\section*{Reflection of a few-cycle pulse from a model oxide}

\subsection*{Problem}

A free-standing film of thickness $d=10$~nm is struck at normal incidence by the probe pulse
\begin{equation}
E_i(t)=E_0\,e^{-t^2/2\tau^2}\sin\omega_0t ,
\end{equation}
with $\tau=3$~fs, wavelength $2\pi c/\omega_0=800$~nm and fluence $F=1$~mJ/cm$^2$. The film is a model oxide standing in for SiO$_2$, and all results are the model's. Its assumed refractive index is $n=1.5$ at all frequencies. An earlier pump pulse leaves free carriers of assumed uniform, constant density $N=10$~nm$^{-3}$, assumed damping rate $\gamma=1$~fs$^{-1}$ and assumed mass equal to the electron mass $m$. The assumed linear response to the probe is
\begin{equation}\label{eq:sigma}
\sigma(\omega)=-\frac{i\omega(n^2-1)}{4\pi}+\frac{\omega_p^2}{4\pi(\gamma-i\omega)},\qquad \omega_p^2=\frac{4\pi Ne^2}{m}.
\end{equation}
Units are Gaussian, the electron charge is $-e$, and amplitudes vary as $e^{-i\omega t}$.

(a) Derive the coupled field and electron equations and their conserved energy. (b) Take the thin-film limit. (c) Find the reflected, transmitted and absorbed fractions of the pulse, with and without the pump, and compare with the surface of a thick unpumped sample.

\subsection*{Solution}

\textbf{(a) Two scales.} Let the wave travel along $X$, with vector potential $A(X,t)$ and current density $J(X,t)$ both along $y$. Then $E=-\partial_tA/c$ and $B=\partial_XA$, and the Amp\`ere--Maxwell law becomes
\begin{equation}\label{eq:wave}
\frac{1}{c^2}\partial_t^2A-\partial_X^2A=\frac{4\pi}{c}J .
\end{equation}

\emph{Predict: if the wavelength far exceeds the unit cell, what field does one cell see?}

It sees a uniform $A$, so Bloch's theorem holds with $X$ as a parameter. Take fixed ions, a local ionic potential and an adiabatic exchange-correlation functional of the electron density $\rho$. With $U[\rho]$ the sum of ionic, Hartree and exchange-correlation energies per cell, the time-dependent Kohn--Sham equations at each $X$ read
\begin{equation}\label{eq:ks}
i\hbar\,\partial_tu_{b\mathbf k}=\hat Hu_{b\mathbf k},\qquad
\hat H=\frac{\hat{\mathbf P}^2}{2m}+\frac{\delta U}{\delta\rho},\qquad
\hat{\mathbf P}=-i\hbar\nabla+\hbar\mathbf k+\frac ecA(X,t)\,\hat{\mathbf y}.
\end{equation}
For periodic orbitals normalised in the cell volume $\Omega$, with fixed occupations $f_{b\mathbf k}$ that include the $\mathbf k$-point weights, the current and energy densities are
\begin{equation}
J=-\frac{e}{m\Omega}\sum_{b\mathbf k}f_{b\mathbf k}\langle\hat P_y\rangle_{b\mathbf k},\qquad
w=\frac1\Omega\Bigl[\sum_{b\mathbf k}f_{b\mathbf k}\frac{\langle\hat{\mathbf P}^2\rangle_{b\mathbf k}}{2m}+U\Bigr].
\end{equation}
This $J$ closes Eq.~\eqref{eq:wave}.

\emph{Predict: which time dependence changes $w$, that of the orbitals or that of $A$?}

The orbitals contribute terms $\langle[\hat H,\hat H]\rangle=0$. The explicit dependence gives $\partial w/\partial A=-J/c$, so $\partial_tw=JE$. Multiplying Eq.~\eqref{eq:wave} by $\partial_tA/4\pi$ gives
\begin{equation}
\partial_t\frac{E^2+B^2}{8\pi}+\partial_X\frac{cEB}{4\pi}=-JE .
\end{equation}
For fields that vanish at infinity, therefore,
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\int\Bigl[\frac{E^2+B^2}{8\pi}+w\Bigr]\mathrm dX=0 .
\end{equation}

\textbf{(b) Thin film.} Let $d$ be much smaller than the wavelengths inside and outside the film. One cell then represents the film, and $J(X,t)$ becomes $J(t)\,d\,\delta(X)$.

\emph{Predict: which of $E$ and $B$ jumps at this sheet?}

$A$ is continuous, so the incident, reflected and transmitted fields obey $E_t=E_i+E_r$. Integrating Eq.~\eqref{eq:wave} across the sheet shows that $B$ jumps by $-4\pi Jd/c$. Since $B=E_i-E_r$ in front and $B=E_t$ behind,
\begin{equation}\label{eq:sheet}
E_r=-\frac{2\pi d}{c}J,\qquad E_t=E_i-\frac{2\pi d}{c}J .
\end{equation}
The cell is driven by $E_t$. No linearity was used, so Eq.~\eqref{eq:sheet} also holds for a strong-field current from Eq.~\eqref{eq:ks}.

For the probe, $J=\sigma E_t$ at each frequency. With $\sigma_{2D}=\sigma d$ and $z=2\pi\sigma_{2D}/c$, the amplitude ratios are
\begin{equation}
t_\omega=\frac{E_t}{E_i}=\frac{1}{1+2\pi\sigma_{2D}/c},\qquad r_\omega=\frac{E_r}{E_i}=-\frac{z}{1+z}.
\end{equation}
The reflected, transmitted and absorbed fractions follow:
\begin{equation}\label{eq:rta}
R=\frac{|z|^2}{|1+z|^2},\qquad T=\frac{1}{|1+z|^2},\qquad \mathcal A=1-R-T=\frac{2\,\mathrm{Re}\,z}{|1+z|^2}.
\end{equation}

\textbf{(c) Numbers.} The data give $\omega_0=2.35$~fs$^{-1}$ and $\omega_p=5.64$~fs$^{-1}$. With $\varepsilon=1+4\pi i\sigma/\omega$, the thickness parameter $|\varepsilon|^{1/2}\omega_0d/c$ at the carrier frequency is $0.118$ unpumped ($N=0$) and $0.143$ pumped. Using $c=299.8$~nm/fs, Eq.~\eqref{eq:sigma} gives at $\omega_0$
\begin{equation}
\begin{aligned}
\text{unpumped:}\quad&\sigma_{2D}=-2.34\,i\ \text{nm/fs},&z&=-0.0491\,i,\\
\text{pumped:}\quad&\sigma_{2D}=(3.87+6.77\,i)\ \text{nm/fs},&z&=0.0811+0.142\,i .
\end{aligned}
\end{equation}

\emph{Predict: does $z(\omega_0)$ suffice for a few-cycle pulse?}

It does not, because $z$ varies across the spectrum. By Parseval's theorem, each fraction in Eq.~\eqref{eq:rta} is averaged with the power spectrum of $E_i$:
\begin{equation}
\bar R=\frac{\int_0^\infty R\,g\,\mathrm d\omega}{\int_0^\infty g\,\mathrm d\omega},\qquad
g=\Bigl[e^{-(\omega-\omega_0)^2\tau^2/2}-e^{-(\omega+\omega_0)^2\tau^2/2}\Bigr]^2 .
\end{equation}
Numerical integration gives, in percent:

\begin{center}
\begin{tabular}{lcccc}
 & $R(\omega_0)$ & $\bar R$ & $\bar T$ & $\bar{\mathcal A}$\\
\hline
unpumped & $0.240$ & $0.243$ & $99.76$ & $0$\\
pumped & $2.25$ & $2.30$ & $83.88$ & $13.82$
\end{tabular}
\end{center}

The pump multiplies the reflected energy by $9.5$. By the energy balance of part (a), the probe deposits $\Delta w=\bar{\mathcal A}F/d=138$~J/cm$^3$ in the pumped film.

\emph{Predict: does a thick unpumped sample reflect more or less than the film?}

For $N=0$, Eq.~\eqref{eq:wave} gives waves of speed $c/n$ in the oxide. At the surface of a half-space, continuity of $E$ and $B$ requires $E_i+E_r=E_t$ and $E_i-E_r=nE_t$. Hence
\begin{equation}
R_{\text{surface}}=\Bigl(\frac{n-1}{n+1}\Bigr)^2=4\,\%
\end{equation}
at every frequency, and thus for the whole pulse. This exceeds $\bar R$ of both the unpumped and the pumped film.

The carrier density $N$ is varied in the plot of $\bar R$ and $\bar{\mathcal A}$, with the probe pulse, $d=10$ nm, $n=1.5$ and $\gamma=1$ fs$^{-1}$ held fixed. A few carriers absorb but make the film reflect less than without the pump, because their contribution to $\mathrm{Im}\,z$ opposes that of the oxide. Beyond a minimum the carriers dominate and $\bar R$ rises steeply, passing $R_{\text{surface}}$ somewhat above the density $N=10$ nm$^{-3}$ of the problem.

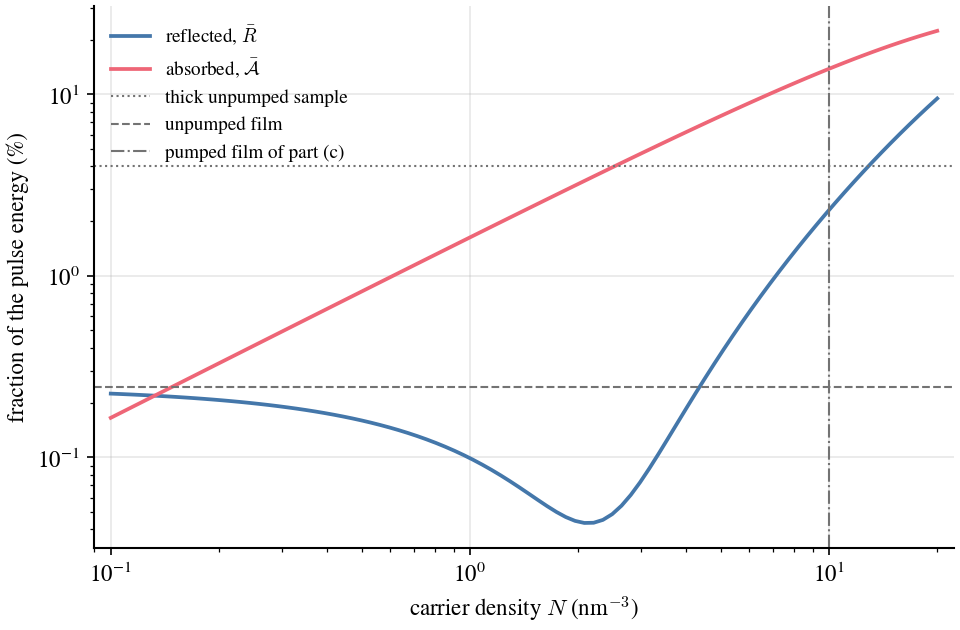

